## Stored charge in a bipolar drift layer

In the on state, the lightly doped drift layer of an insulated-gate bipolar transistor (IGBT) is flooded with electrons and holes at nearly equal density $n$. The **stored charge** $Q$ is the charge of one carrier type per unit device area. It must disappear when the device turns off, and it equals the area under the density profile times the elementary charge $q$:

$$Q = q\int_0^W n\,dx$$

Here $x$ is the distance from the anode and $W$ the layer width. The example shows profiles from a p-i-n diode model with material values close to those of silicon. Current density and carrier lifetime are the same for all three widths.

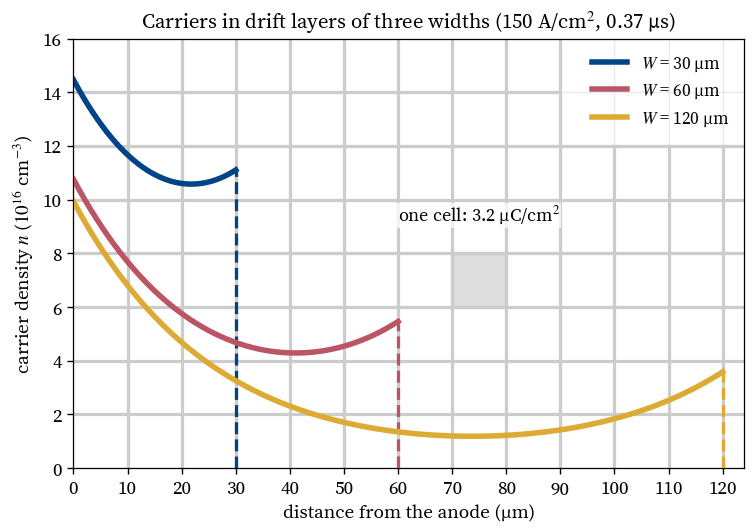

Each grid cell stands for a fixed charge, so $Q$ can be found by counting. Under the blue curve, the three columns hold about 6½, 5½ and 5½ cells, together 17½:

$$Q \approx 17.5 \times 3.2\ \mathrm{µC/cm^2} = 56\ \mathrm{µC/cm^2}$$

Counting under the other two curves in the same way, joining part-filled cells, gives the same total within reading error. The layer width changes where the charge sits, but not how much there is.

The reason is a balance. In the steady state, the current density $J$ replaces the carriers lost by recombination. With lifetime $\tau$, this means $J = Q/\tau$, or $Q = \tau J$, which doesn't contain $W$. The count therefore also yields the lifetime: $56\ \mathrm{µC/cm^2}$ divided by $150\ \mathrm{A/cm^2}$ is 0.37 µs, as in the figure's title.

With $Q$ fixed, a layer four times as wide has a quarter of the mean density. Between the lowest points of the blue and yellow curves, however, the density falls by much more than a factor of four: in the wide layer, the carriers are concentrated towards the two ends.

The model places all recombination inside the layer. If part of the current feeds recombination in the emitters, $Q$ is smaller than $\tau J$.

Timing: the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
